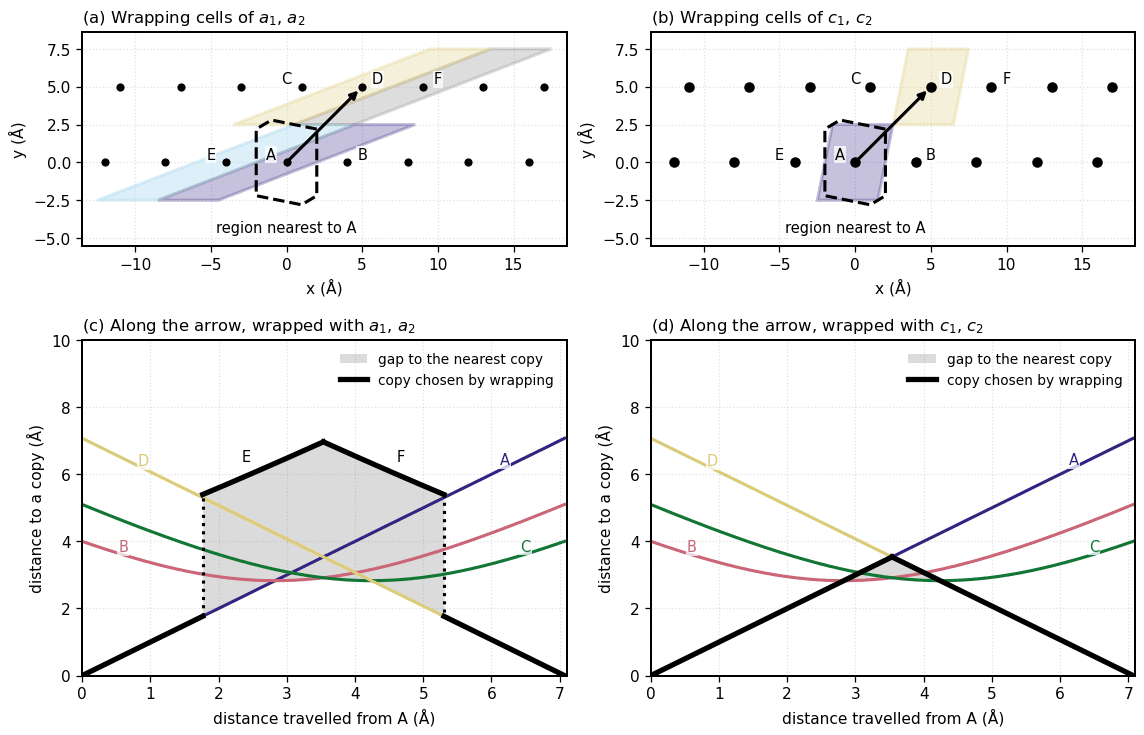

An ion is moved in a straight line from site A to site D of a planar model lattice. The black points are periodic copies of its starting site. A tracking code wraps the ion's displacement by shifting each fractional coordinate separately into $[-1/2,1/2)$. Each coloured cell thus holds the positions that the code assigns to the point at its centre. The ion is flagged "off-site" whenever the distance to the assigned site exceeds 3.2 Å.

**Exercise**

1. Over what length of the path is the flag raised with each basis, and how much of that is genuine?
2. With $a_1, a_2$, what is the smallest displacement from A, in any direction, beyond which a false flag can appear?
3. Could another pair of primitive vectors make wrapping choose the nearest site at every position?

**Solution**

**1.** In (a), the ion leaves the purple cell while still well inside the dashed region. The code hands it to E, then to F, and finally to D. Between the dotted lines in (c), the black trace stays far above 3.2 Å, so the flag is up for about $5.3-1.8=3.5$ Å.

In (d), the trace follows line A up and line D down. The path is 7.07 Å long, so the flag is raised at 3.2 Å and lowered at $7.07-3.2=3.87$ Å, a stretch of about 0.7 Å.

For the true distance, follow the lowest coloured curve at each position. The ion's nearest site changes from A to B, then to C, then to D. The highest point after leaving A is where the salmon and green curves cross. Compare its height with the threshold: the ion is never off-site, and both flagged stretches are entirely false.

**2.** The danger lies across the thin direction of the purple cell in (a). Its edges are $(4,0)$ and $(13,5)$ Å, so its area is $4\times5=20$ Å$^2$. The long edges are separated by

$$h=\frac{20}{\sqrt{13^2+5^2}}=1.44\ \text{Å}.$$

A is midway between them, so the limit is $h/2=0.72$ Å. Just beyond the upper long edge, at about $(-0.26,0.67)$ Å, the ion is assigned to E at $(-4,0)$ Å. The reported distance is

$$\sqrt{3.74^2+0.67^2}=3.80\ \text{Å},$$

which raises the flag. The arrow gets farther before failing because it crosses the cell obliquely.

**3.** No. Count the sides of the dashed region. Wrapping with two vectors always assigns a parallelogram to each site, and no parallelogram can coincide with that shape. The compact cell in (b) still has corners protruding from it, and the arrow leaves through one of them. A better basis shrinks the misassigned area; removing it on this lattice requires comparing distances to neighbouring copies after wrapping.